# The (+/−) level of interstitial hydrogen in MgO: a lost factor of two

**Wrong:** $\varepsilon(+/-)=E_f(-;0)-E_f(+;0)$.

**Right:** $\varepsilon(+/-)=\tfrac12\,[E_f(-;0)-E_f(+;0)]$.

Here $E_f(q;E_F)$ is the formation energy of the defect in charge state $q$ at Fermi level $E_F$. The transition level $\varepsilon(q/q')$ is the Fermi level at which the states $q$ and $q'$ have equal formation energy.

## Premises

**At "formation energy".** Take one hydrogen atom on an interstitial site of an otherwise perfect crystal, far from any other defect. State $q$ carries the charge $qe$ with $e>0$, and the states $q=+1,0,-1$ are written H⁺, H⁰ and H⁻. Let $E(q)$ be the total energy of the crystal with the defect, its atoms relaxed in that charge state, and $E_{\rm host}$ that of the perfect crystal. Vibrational free energies are left out.

Making the defect takes one atom from a reservoir of chemical potential $\mu_{\rm H}$ and hands $q$ electrons to a reservoir of chemical potential $E_V+E_F$. A negative $q$ means that electrons are taken from it. The valence-band edge $E_V$ is on the same energy scale as the total energies. Hence

$$E_f(q;E_F)=E(q)-E_{\rm host}-\mu_{\rm H}+q\,(E_V+E_F)=E_f(q;0)+qE_F. \tag{1}$$

**At the zero in $E_f(q;0)$.** The Fermi level is counted upward from the valence-band edge, so the gap is $0\le E_F\le E_g$. Each charge state is a straight line in $E_F$ with intercept $E_f(q;0)$ and slope $q$. Equation (1) also defines these lines beyond the band edges.

**At the numbers.** The gap of MgO is $E_g$ = 7.83 eV (compiled value, listed by Miglio 2020). The three intercepts below are assumed parameters of a model of hydrogen in MgO, taken at one reference value of $\mu_{\rm H}$. The levels and concentrations that follow from them are the model's.

| State | Slope $q$ | Assumed $E_f(q;0)$ (eV) |
|---|---|---|
| H⁺ | +1 | −3.0 |
| H⁰ | 0 | 3.5 |
| H⁻ | −1 | 7.0 |

## The wrong attempt

**This attempt contains a faulty line, and its answer is wrong.**

**W1.** The conversion is $\mathrm{H^+}+2e^-\to\mathrm{H^-}$. Both sides contain one hydrogen atom, so $\mu_{\rm H}$ cancels.

**W2.** With the electrons taken from the valence-band edge, the conversion costs $\Delta=E_f(-;0)-E_f(+;0)$ = 10.00 eV.

**W3.** Raising the Fermi level lowers this cost, which vanishes when $E_F$ has risen by $\Delta$. The level is therefore $\varepsilon_{\rm w}=\Delta$ = 10.00 eV.

**W4 (wrong answer).** The level lies 2.17 eV above the conduction-band edge. H⁺ is lower in energy than H⁻ throughout the gap, and hydrogen cannot compensate added donors.

## The symptom

**At "equal formation energy": substitute back.** At $E_F=\varepsilon_{\rm w}$, equation (1) gives 7.00 eV for H⁺ and -3.00 eV for H⁻. The definition demands that these be equal. They are instead the two intercepts in exchanged order, and this holds for any choice of intercepts:

$$E_f(+;\Delta)=E_f(+;0)+\Delta=E_f(-;0),\qquad E_f(-;\Delta)=E_f(-;0)-\Delta=E_f(+;0).$$

The difference $E_f(+;E_F)-E_f(-;E_F)$ has gone from $-\Delta$ at the valence-band edge to $+\Delta$ at the supposed level. Being linear in $E_F$, it passed through zero halfway.

**At the neutral state: a bracket.** Equating the H⁰ line with each charged line in (1) gives the one-electron levels

$$\varepsilon(+/0)=E_f(0;0)-E_f(+;0),\qquad \varepsilon(0/-)=E_f(-;0)-E_f(0;0). \tag{2}$$

Their values are 6.50 eV and 3.50 eV. At a Fermi level above both, H⁻ lies below H⁰ and H⁰ lies below H⁺. At a Fermi level below both, the order is reversed. In neither range can H⁺ and H⁻ have equal energy, so their crossing lies between the two levels (2). The attempt's 10.00 eV lies above both. Adding the two equations (2) shows that $\varepsilon_{\rm w}$ is their sum.

**At the choice of energy zero.** Apply the recipe of W3 again, now counting the Fermi level from the conduction-band edge. The intercepts become $E_f(q;E_g)=E_f(q;0)+qE_g$, and their difference becomes $\Delta-2E_g$ = -5.66 eV. Converted back to the valence-band scale by adding $E_g$, this puts the level at $\Delta-E_g$ = 2.17 eV, inside the gap. The same recipe applied to the same defect has given two positions that differ by a whole band gap. The crossing of two lines cannot depend on where the axis starts, so the recipe is at fault.

**At the checks that the wrong answer passes.** The quantity $\Delta$ has the unit of energy and is independent of $\mu_{\rm H}$, so neither property separates it from $\Delta/2$. Its position outside the gap is no contradiction by itself, because nothing in (1) confines a crossing to the gap. Conversely, if the true level lies between 0 and $E_g/2$, the doubled value still falls inside the gap. Substituting back exposes the slip whenever $\Delta\neq0$.

## The faulty line

**At W3.** Lines W1 and W2 are correct. W3 lets the cost fall by $E_F$ when the Fermi level rises by $E_F$. But W1 takes two electrons from the reservoir, and each of them arrives with the extra energy $E_F$. By (1), the cost of the conversion is

$$E_f(-;E_F)-E_f(+;E_F)=\Delta-2E_F. \tag{3}$$

The H⁺ line rises with slope 1 while the H⁻ line falls with slope 1, so the distance between them closes with slope 2. The energy $\Delta$ belongs to a pair of electrons, whereas a Fermi level is an energy per electron. In (2) the number of transferred electrons is 1 and the divisor does not show. W3 carries that form over to a two-electron transfer, and W4 inherits the error.

## The mended derivation

**At "two formation energies".** Take two different charge states $q$ and $q'$ of one defect and set their lines equal at $E_F=\varepsilon(q/q')$:

$$E_f(q;0)+q\,\varepsilon(q/q')=E_f(q';0)+q'\,\varepsilon(q/q').$$

Collecting the terms in $\varepsilon$ gives

$$\boxed{\varepsilon(q/q')=\frac{E_f(q;0)-E_f(q';0)}{q'-q}} \tag{4}$$

measured from the valence-band edge. For $q=+1$ and $q'=-1$ the numerator is $-\Delta$ and the denominator is $-2$. Thus $\varepsilon(+/-)=\Delta/2$ = 5.00 eV, which is 2.83 eV below the conduction-band edge.

**At the order of the labels.** Exchanging $q$ and $q'$ reverses the signs of both numerator and denominator in (4), so the level is unchanged. Which state is favoured follows from subtracting the two lines:

$$E_f(q;E_F)-E_f(q';E_F)=(q-q')\,[E_F-\varepsilon(q/q')]. \tag{5}$$

The more positive state has the lower energy below the level, and the more negative state has the lower energy above it.

**At "independent of the chemical potentials".** Insert the full expression (1) into (4). The two states contain the same atoms, so $E_{\rm host}$ and $\mu_{\rm H}$ cancel in the numerator:

$$\varepsilon(q/q')=\frac{E(q)-E(q')}{q'-q}-E_V. \tag{6}$$

For any other defect, each added or removed atom contributes a term that is likewise common to both charge states and cancels. The height of the crossing does depend on $\mu_{\rm H}$. For the pair H⁺ and H⁻ it is

$$E^*=\tfrac12\,[E_f(+;0)+E_f(-;0)],$$

here 2.00 eV. Lowering $\mu_{\rm H}$ by 1.0 eV lifts all three lines by that amount. The crossing rises to 3.00 eV and stays at $E_F$ = 5.00 eV.

**At the three symptoms, revisited.** At $E_F=\Delta/2$ both charged states have the formation energy $E^*$, so substitution succeeds. Counting from the conduction-band edge gives $(\Delta-2E_g)/2$, and adding $E_g$ returns $\Delta/2$, so the choice of zero has dropped out. Finally, (2) and (4) give

$$\varepsilon(+/-)=\tfrac12\,[\varepsilon(+/0)+\varepsilon(0/-)], \tag{7}$$

which is the midpoint of the bracket.

**At the skipped charge state.** The energy of H⁰ does not enter $\varepsilon(+/-)$, but it decides whether the lowest-energy state changes there. Define

$$U=\varepsilon(0/-)-\varepsilon(+/0)=E_f(+;0)+E_f(-;0)-2E_f(0;0).$$

This is the energy of the reaction $2\mathrm{H^0}\to\mathrm{H^+}+\mathrm{H^-}$, and it obeys $E_f(0;0)-E^*=-U/2$. The lower of the two charged lines reaches its maximum, $E^*$, at their crossing. For $U<0$ the neutral line therefore lies above it at every Fermi level, and the lowest state passes directly from H⁺ to H⁻. The model has $U$ = -3.00 eV, which puts H⁰ 1.50 eV above the crossing.

The H⁺ and H⁻ lines cross at $E_F$ = 5.00 eV, inside the gap and below the H⁰ line, in the plot of the formation energies (1) for the assumed intercepts at the reference $\mu_{\rm H}$. The lines are continued past the conduction-band edge $E_g$ to the wrong level $\varepsilon_{\rm w}$ = 10.00 eV at the right end of the axis. There the two charged states have exchanged their starting energies, and the true level lies halfway along.

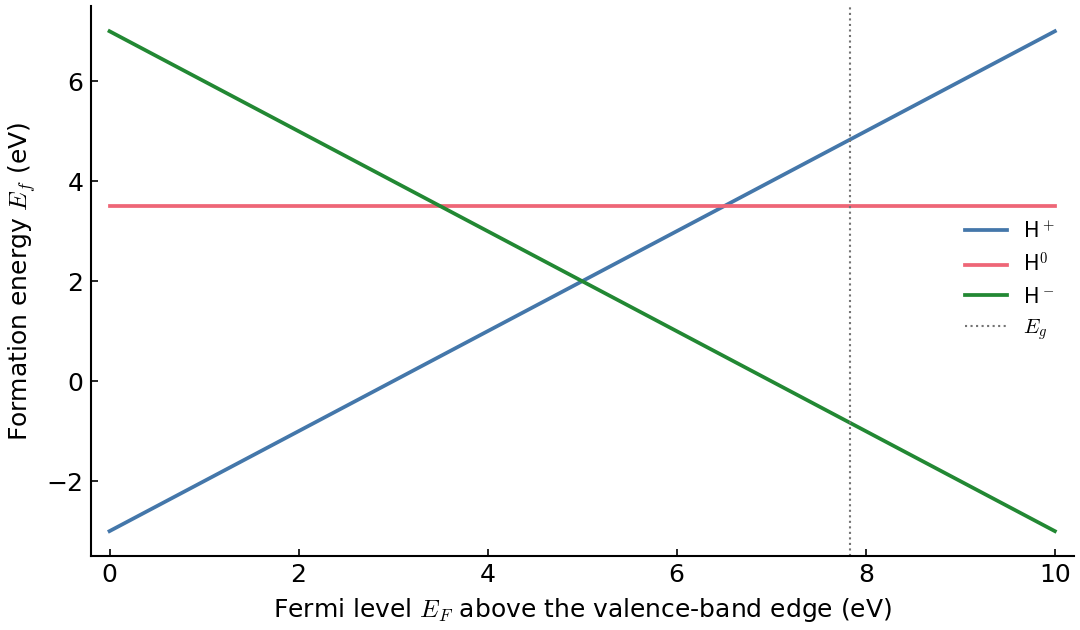

## The size of the error

**At the level.** The error is

$$\varepsilon_{\rm w}-\varepsilon(+/-)=\Delta/2=\varepsilon(+/-).$$

It equals the whole height of the level above the valence-band edge, here 5.00 eV or 63.9 % of the gap of MgO. The attempt orders H⁺ and H⁻ wrongly over the top 2.83 eV of the gap.

**At the concentrations.** Let hydrogen be dilute, non-interacting and in equilibrium with its reservoir at $T$ = 1000 K. Give each charge state the same statistical weight and the same assumed site density $N_s$ = 10²³ cm⁻³. The model keeps the gap and the intercepts at the values above. With Boltzmann's constant $k_B$, the concentrations are $c_q=N_s\exp[-E_f(q;E_F)/k_BT]$. Writing $\varepsilon$ for $\varepsilon(+/-)$,

$$c_\pm=c^*\exp\!\left[\mp\frac{E_F-\varepsilon}{k_BT}\right],\qquad \frac{c_-}{c_+}=\exp\!\left[\frac{2(E_F-\varepsilon)}{k_BT}\right], \tag{8}$$

where $c^*=N_s\exp(-E^*/k_BT)$ = 8.33 × 10¹² cm⁻³. The 2 in the ratio is the electron count of (3).

**At "cannot compensate".** Add fully ionised donors of density $N_D$ = 10¹⁷ cm⁻³. Describe electrons and holes by Boltzmann statistics with an assumed effective density of states $N_b$ = 3 × 10¹⁹ cm⁻³ for either band:

$$n=N_b\,e^{-(E_g-E_F)/k_BT},\qquad p=N_b\,e^{-E_F/k_BT}.$$

Charge neutrality reads

$$n+c_-=p+c_++N_D. \tag{9}$$

Dropping $n$ and $p$ and using (8) gives $2c^*\sinh[(E_F-\varepsilon)/k_BT]=N_D$, that is

$$E_F=\varepsilon+k_BT\,\operatorname{arsinh}\frac{N_D}{2c^*}. \tag{10}$$

This yields $E_F$ = 5.81 eV and $n$ = 1.97 × 10⁹ cm⁻³. The ratio $n/N_D$ is 2.0 × 10⁻⁸ and $p$ is smaller than $n$, which justifies dropping both. The donors are compensated by H⁻.

Through $c^*$, this limit on the Fermi level depends on the hydrogen supply even though $\varepsilon$ does not. Lowering $\mu_{\rm H}$ by 1.0 eV moves the result of (10) to 6.81 eV.

**At the same problem with the wrong level.** Return to the reference $\mu_{\rm H}$, keep the H⁺ line, and take $c_-$ from the ratio in (8) with $\varepsilon_{\rm w}$ in place of $\varepsilon$. Then $c_-<c_+$ throughout the gap. Equation (9) reduces to $n=N_D$, so that $E_F=E_g-k_BT\ln(N_b/N_D)$ = 7.34 eV. At that Fermi level $c_+/N_D$ is 1.4 × 10⁻¹⁶ and $p$ is smaller than $c_+$, so the reduction is consistent within the wrong calculation. Yet (1) gives H⁻ a negative formation energy there, -0.34 eV, which contradicts its supposed scarcity.

| Quantity in the model | Wrong attempt | Mended |
|---|---|---|
| (+/−) level above the valence-band edge (eV) | 10.00 | 5.00 |
| Formation energy of H⁺ minus that of H⁻ at this level (eV) | 10.00 | 0 |
| Part of the gap with H⁻ below H⁺ (eV) | 0 | 2.83 |
| Fermi level with donors (eV) | 7.34 | 5.81 |
| Electron density (cm⁻³) | 1.00 × 10¹⁷ | 1.97 × 10⁹ |

The missing division by two places the Fermi level of the doped model crystal 1.53 eV too high and overstates its electron density by a factor of 5.1 × 10⁷.